\section*{From electron--phonon coupling to pair attraction in niobium}

An electron emits a phonon and another electron absorbs it. The problems below turn this exchange into an interaction between electrons, first for a general metal and then for Cooper pairs in a model of niobium. At each line marked \textbf{Predict}, cover what follows and write down an answer before reading on.

\subsection*{Conventions}

The Hamiltonian is $H=H_0+H_1$ with
\begin{equation}
H_0=\sum_{k,s}e_k\,c^\dagger_{k s}c_{k s}+\sum_q\hbar\omega_q\,a^\dagger_q a_q ,
\end{equation}
\begin{equation}
H_1=\sum_{k,q,s}g_q\,c^\dagger_{k+q,s}c_{k s}\,(a_q+a^\dagger_{-q}) .
\end{equation}
Here $c^\dagger_{ks}$ creates an electron with wave vector $k$ and spin $s$, and $a^\dagger_q$ creates a phonon of a single branch. The letters $k$ and $q$ stand for vectors, and the sums leave out $q=0$. The frequencies satisfy $\omega_{-q}=\omega_q>0$, and $g_{-q}=g_q^*$ makes $H_1$ Hermitian. There is no direct electron--electron term in $H$.

Two premises hold throughout. No coupled transition is resonant, so $e_k-e_{k+q}\neq\pm\hbar\omega_q$. The coupling is weak enough for an expansion in powers of $g$, which requires $|g_q|$ to be small compared with $|e_k-e_{k+q}\pm\hbar\omega_q|$.

\subsection*{Problem 1: Remove the linear coupling}

Let $S$ be an anti-Hermitian operator of first order in $g$. Transform $H$ to $\tilde H=e^{-S}He^{S}$ and find the condition under which $\tilde H$ has no term linear in $g$. What remains in second order?

\textbf{Predict:} the expansion contains $[H_1,S]$ with coefficient 1. Will that coefficient survive?

\paragraph{Solution.} Since $S^\dagger=-S$, the operator $e^S$ is unitary, and $\tilde H$ has the same spectrum as $H$. The expansion in nested commutators is
\begin{equation}
\tilde H=H+[H,S]+\tfrac12[[H,S],S]+\dots
\end{equation}
Sort the terms by their power of $g$:
\begin{equation}
\tilde H=H_0+\bigl(H_1+[H_0,S]\bigr)+\bigl([H_1,S]+\tfrac12[[H_0,S],S]\bigr)+O(g^3).
\end{equation}
The linear term vanishes if
\begin{equation}
H_1+[H_0,S]=0 .
\end{equation}
This condition also fixes the double commutator. Replacing $[H_0,S]$ by $-H_1$ gives $\tfrac12[[H_0,S],S]=-\tfrac12[H_1,S]$, which cancels half of the other second-order term:
\begin{equation}
\tilde H=H_0+\tfrac12[H_1,S]+O(g^3).
\end{equation}
So the coefficient drops from 1 to $\tfrac12$.

A two-level system checks the factor. Let $H_0$ have levels $0$ and $E>0$, and let $H_1$ connect them with the real element $g$. The condition gives $S_{12}=g/E$ and $S_{21}=-g/E$. Then
\begin{equation}
\tfrac12[H_1,S]_{11}=\tfrac12\,(gS_{21}-S_{12}g)=-\frac{g^2}{E},
\end{equation}
which is the second-order shift of the lower level. Without the factor $\tfrac12$ the shift would be twice too large.

\subsection*{Problem 2: Find the generator}

Solve $H_1+[H_0,S]=0$ for the electron--phonon Hamiltonian.

\textbf{Predict:} $H_1$ contains an absorption part with $a_q$ and an emission part with $a^\dagger_{-q}$. Can one common energy denominator serve both?

\paragraph{Solution.} Commuting $H_0$ with a product of creation and annihilation operators multiplies that product by the energy it adds. Absorption adds $e_{k+q}-e_k-\hbar\omega_q$:
\begin{equation}
[H_0,\,c^\dagger_{k+q,s}c_{ks}a_q]=(e_{k+q}-e_k-\hbar\omega_q)\,c^\dagger_{k+q,s}c_{ks}a_q .
\end{equation}
Emission adds $e_{k+q}-e_k+\hbar\omega_q$. The two parts therefore need separate denominators, and the ansatz is
\begin{equation}
S=\sum_{k,q,s}g_q\,c^\dagger_{k+q,s}c_{ks}\,(A_{kq}\,a_q+B_{kq}\,a^\dagger_{-q}) .
\end{equation}
The condition on $S$ demands that each coefficient times the added energy equal $-1$. Hence
\begin{equation}
A_{kq}=\frac{1}{e_k-e_{k+q}+\hbar\omega_q},\qquad
B_{kq}=\frac{1}{e_k-e_{k+q}-\hbar\omega_q}.
\end{equation}

It remains to check that $S$ is anti-Hermitian. The adjoint of the absorption term $(k,q)$ contains $c^\dagger_{ks}c_{k+q,s}a^\dagger_q$, the operator of the emission term $(k+q,-q)$. The coefficient of that emission term is
\begin{equation}
B_{k+q,-q}=\frac{1}{e_{k+q}-e_k-\hbar\omega_q}=-A_{kq}.
\end{equation}
With $g_{-q}=g_q^*$ this gives $S^\dagger=-S$, as Problem 1 required.

\subsection*{Problem 3: Evaluate the second-order term}

Find the part of $\tfrac12[H_1,S]$ that contains four electron operators and no phonon operator.

\textbf{Predict:} both $H_1$ and $S$ are products of an electron factor and a phonon factor. Which pair of factors must be commuted to make the phonon operators disappear?

\paragraph{Solution.} Let $X,Y$ be electron factors and $\Phi,\Psi$ phonon factors. Since electron and phonon operators commute with each other,
\begin{equation}
[X\Phi,Y\Psi]=XY\,[\Phi,\Psi]+[X,Y]\,\Psi\Phi .
\end{equation}
In the first term the phonon commutator is a number, so four electron operators remain. In the second term $[X,Y]$ has two electron operators, multiplied by two phonon operators. That term changes the energy of single electrons and couples them to pairs of phonons. The interaction between electrons comes from the first term.

Take the term $(k,q,s)$ of $H_1$ and the term $(k',q',s')$ of $S$. The phonon commutator vanishes unless $q'=-q$, and then
\begin{equation}
[a_q+a^\dagger_{-q},\;A_{k',-q}\,a_{-q}+B_{k',-q}\,a^\dagger_{q}]=B_{k',-q}-A_{k',-q}.
\end{equation}

\textbf{Predict:} the two fractions have opposite signs in front. Which of $e_{k'}-e_{k'-q}$ and $\hbar\omega_q$ stays in the numerator when they are combined?

With $\Delta'=e_{k'}-e_{k'-q}$,
\begin{equation}
\frac{1}{\Delta'-\hbar\omega_q}-\frac{1}{\Delta'+\hbar\omega_q}
=\frac{2\hbar\omega_q}{\Delta'^2-(\hbar\omega_q)^2}.
\end{equation}
The phonon energy stays. The couplings multiply to $g_qg_{-q}=|g_q|^2$.

The electron operators still stand in the order $c^\dagger_{k+q,s}c_{ks}c^\dagger_{k'-q,s'}c_{k's'}$. Moving both creation operators to the left yields
\begin{equation}
c^\dagger_{k+q,s}c^\dagger_{k'-q,s'}c_{k's'}c_{ks}
+\delta_{ss'}\delta_{k,k'-q}\,c^\dagger_{k+q,s}c_{k's'} .
\end{equation}
The second piece is a one-electron energy. In the first piece, exchange the names $(k,s)\leftrightarrow(k',s')$ and replace $q$ by $-q$. The operator product is unchanged, because two anticommutations restore its order, while $\Delta'$ turns into $e_k-e_{k+q}$. The interaction is therefore
\begin{equation}
H_{\rm int}=\frac12\sum_{k,k',q}\sum_{s,s'}V_{kq}\;
c^\dagger_{k+q,s}c^\dagger_{k'-q,s'}c_{k's'}c_{ks},
\end{equation}
\begin{equation}
V_{kq}=\frac{2\hbar\omega_q\,|g_q|^2}{(e_k-e_{k+q})^2-(\hbar\omega_q)^2}.
\end{equation}
The factor $\tfrac12$ in front of the sum belongs to the definition of $V_{kq}$.

\subsection*{Problem 4: Read off the sign}

For which energy transfers is $V_{kq}$ attractive, meaning negative? What is its value on shell, where $e_{k+q}=e_k$?

\textbf{Predict:} if the transfer grows from zero towards $\hbar\omega_q$, does the attraction weaken or strengthen?

\paragraph{Solution.} The numerator is positive for $g_q\neq0$, so the denominator fixes the sign. With $x=|e_k-e_{k+q}|/\hbar\omega_q$,
\begin{equation}
V_{kq}=-\frac{2|g_q|^2}{\hbar\omega_q}\,\frac{1}{1-x^2}.
\end{equation}
The interaction is attractive for $x<1$ and repulsive for $x>1$. On shell, $x=0$ and
\begin{equation}
V_{kq}=-\frac{2|g_q|^2}{\hbar\omega_q}.
\end{equation}
Below $x=1$ the factor $1/(1-x^2)$ increases with $x$, so the attraction strengthens. The formula cannot be followed to $x=1$: there the transition is resonant, a denominator in $S$ vanishes, and the premises of the expansion fail.

\subsection*{Problem 5: Select the Cooper channel}

A Cooper pair occupies the states $k\uparrow$ and $-k\downarrow$. Assume $e_{-k}=e_k$, and extract from $H_{\rm int}$ the terms that scatter such a pair into $k+q\uparrow$ and $-k-q\downarrow$.

\textbf{Predict:} does the factor $\tfrac12$ survive?

\paragraph{Solution.} Two assignments in the sum describe this process. In one, the unprimed electron has spin up; in the other, it has spin down. The first carries $V_{kq}$, the second $V_{-k,-q}$, and these are equal because the band is even in $k$. The operator products are equal as well, so the two halves add up to one:
\begin{equation}
H_{\rm pair}=\sum_{k,q}V_{kq}\;
c^\dagger_{k+q\uparrow}c^\dagger_{-k-q\downarrow}c_{-k\downarrow}c_{k\uparrow}.
\end{equation}
Both electrons change their energy by the same amount $e_{k+q}-e_k$. The pair as a whole changes its energy by twice this amount, so scattering that conserves the energy in $H_0$ is on shell.

\textbf{Predict:} suppose one pair can occupy two pair states of equal energy, connected by $V$. How far apart are the resulting levels?

Keep the orbitals $k\uparrow$, $k+q\uparrow$, $-k\downarrow$, $-k-q\downarrow$, the phonon modes $q$ and $-q$, and a real $g$, with $e_{k+q}=e_k$. Exchanging $k$ with $k+q$, $-k$ with $-k-q$, and mode $q$ with mode $-q$ leaves this reduced Hamiltonian unchanged. The two pair states thus have the same diagonal energy $E_d$, and in the phonon vacuum the second-order matrix is
\begin{equation}
\begin{pmatrix}E_d&V\\V&E_d\end{pmatrix},\qquad
E_\pm=E_d\pm V .
\end{equation}
The levels lie $2|V|=4g^2/(\hbar\omega)$ apart. As $V$ is negative, the symmetric combination is the lower one.

This prediction can be tested without any transformation. Allow at most one phonon in each mode, which suffices for second order, and diagonalise the original $H_0+H_1$ of the reduced model. For an assumed ratio $g/(\hbar\omega)=0.01$ the splitting comes out as $3.999\,g^2/(\hbar\omega)$, against $4\,g^2/(\hbar\omega)$ from the formula.

\subsection*{Problem 6: Express the coupling through elasticity}

Treat niobium as an elastic continuum of mass density $\rho$ and volume $\Omega$, with plane-wave electrons. A dilation $\nabla\!\cdot u$ of the lattice, where $u$ is the displacement, shifts the electron energy by $D\,\nabla\!\cdot u$ with a constant $D$. Find the on-shell interaction for a longitudinal wave with $\omega_q=v|q|$.

\textbf{Predict:} $|g_q|^2$ contains $\rho$, $\hbar$ and $|q|$. Which of them will remain in $V$?

\paragraph{Solution.} The displacement field is
\begin{equation}
u(r)=\sum_q\sqrt{\frac{\hbar}{2\rho\Omega\omega_q}}\;
\frac{iq}{|q|}\,(a_q+a^\dagger_{-q})\,e^{iq\cdot r}.
\end{equation}
The factor $i$ in the polarisation vector makes $u$ Hermitian. Taking the divergence multiplies each term by $iq$, so that
\begin{equation}
g_q=-D|q|\sqrt{\frac{\hbar}{2\rho\Omega\omega_q}},\qquad
|g_q|^2=\frac{\hbar D^2q^2}{2\rho\Omega\omega_q}.
\end{equation}
Insert this into the on-shell value and write $C=\rho v^2$ for the longitudinal modulus:
\begin{equation}
V=-\frac{2|g_q|^2}{\hbar\omega_q}=-\frac{D^2q^2}{\rho\Omega\omega_q^2}=-\frac{D^2}{C\,\Omega}.
\end{equation}
None of the three remains. At given stiffness $C$ the density drops out, and a stiffer lattice gives a weaker attraction.

A static argument confirms the result. Let an electron density variation $n$ produce a longitudinal strain $\epsilon$ at the energy density $\tfrac12C\epsilon^2+Dn\epsilon$. The minimum lies at $\epsilon=-Dn/C$ and has the value $-D^2n^2/(2C)$. This equals $\tfrac12V\Omega n^2$ with the $V$ just found, including the $\tfrac12$ of the sum.

\subsection*{Problem 7: The Cooper channel of niobium}

Evaluate the on-shell pair interaction for $q$ along $[100]$, $[110]$ and $[111]$. Then follow it off shell along $[111]$.

The compiled room-temperature elastic constants of bcc niobium (Blaschke) are $C_{11}=246.5$ GPa, $C_{12}=134.5$ GPa and $C_{44}=28.73$ GPa. The other parameters are assumed: $D=5$ eV, the same in all directions, and a cube with an edge of $10$ nm. The results describe this model, whose elastic constants are those of niobium.

\textbf{Predict:} along which of the three directions is the attraction strongest?

\paragraph{Solution.} For a wave along the unit vector $n$ in a cubic crystal, the values of $\rho v^2$ are the eigenvalues of the matrix $M$ with
\begin{equation}
M_{ii}=C_{11}n_i^2+C_{44}(1-n_i^2),\qquad
M_{ij}=(C_{12}+C_{44})\,n_in_j\quad(i\neq j).
\end{equation}
Along each of the three directions $n$ itself is an eigenvector, so there is a purely longitudinal wave. The other two waves are transverse, have $\nabla\!\cdot u=0$ and do not couple through $D$. The longitudinal moduli are
\begin{equation}
C_{[100]}=C_{11},\qquad C_{[110]}=\frac{C_{11}+C_{12}+2C_{44}}{2},
\end{equation}
\begin{equation}
C_{[111]}=\frac{C_{11}+2C_{12}+4C_{44}}{3}.
\end{equation}
With $V=-D^2/(C\Omega)$ they give

\begin{center}
\begin{tabular}{lcc}
direction of $q$ & $C$ (GPa) & on-shell $V$ (meV)\\ \hline
$[100]$ & $246.5$ & $-0.0162$\\
$[110]$ & $219.2$ & $-0.0183$\\
$[111]$ & $210.1$ & $-0.0191$
\end{tabular}
\end{center}

Among the three directions $[111]$ has the smallest modulus and hence the strongest attraction. It exceeds the attraction along $[100]$ by the factor $C_{[100]}/C_{[111]}=1.17$, in which the assumed $D$ and $\Omega$ cancel.

For the off-shell values, assume a phonon energy $\hbar\omega_q=10$ meV on the linear longitudinal branch along $[111]$. The on-shell value fixes the coupling:
\begin{equation}
|g_q|=\sqrt{\tfrac12|V|\,\hbar\omega_q}=0.309\ \text{meV}.
\end{equation}

\textbf{Predict:} each electron of the pair now changes its energy by $5$ meV, and in a second case by $15$ meV. What are the signs of $V$?

The first transfer is below the phonon energy and the second above it. The formula of Problem 3 gives

\begin{center}
\begin{tabular}{ccc}
transfer per electron (meV) & $V$ (meV) & character\\ \hline
$0$ & $-0.0191$ & attractive\\
$5$ & $-0.0254$ & attractive\\
$15$ & $0.0152$ & repulsive
\end{tabular}
\end{center}

The weak-coupling premise can be checked for these transitions. The smallest energy denominator in the table is $5.00$ meV, and $|g_q|$ divided by it is $0.0617$, which is below one tenth.

At equal distances from the phonon energy, the attraction below it is stronger than the repulsion above it. The figure shows $|V|$ along $[111]$ against this distance, with $\hbar\omega_q=10$ meV, $D=5$ eV and a cube edge of $10$ nm held fixed. Both strengths fall as the transfer moves away from resonance, and the attraction curve ends on the right at its on-shell value.

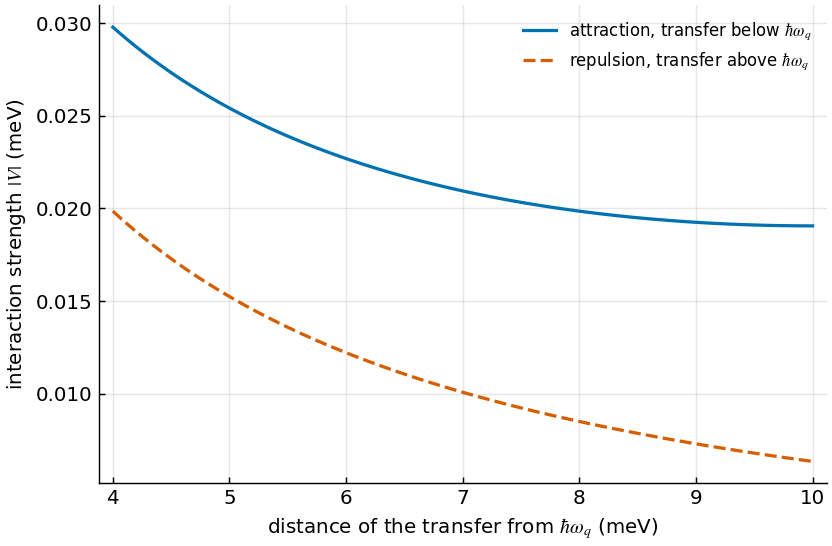

Finally, apply the two-state result of Problem 5. Two degenerate pair states connected by on-shell scattering with $q$ along $[111]$ split by
\begin{equation}
2|V|=\frac{2D^2}{C_{[111]}\,\Omega}=0.0381\ \text{meV},
\end{equation}
with the symmetric pair combination lower. In this model of the niobium Cooper channel, the elastic stiffness thus sets the on-shell attraction, and the phonon energy sets the transfer at which attraction turns into repulsion.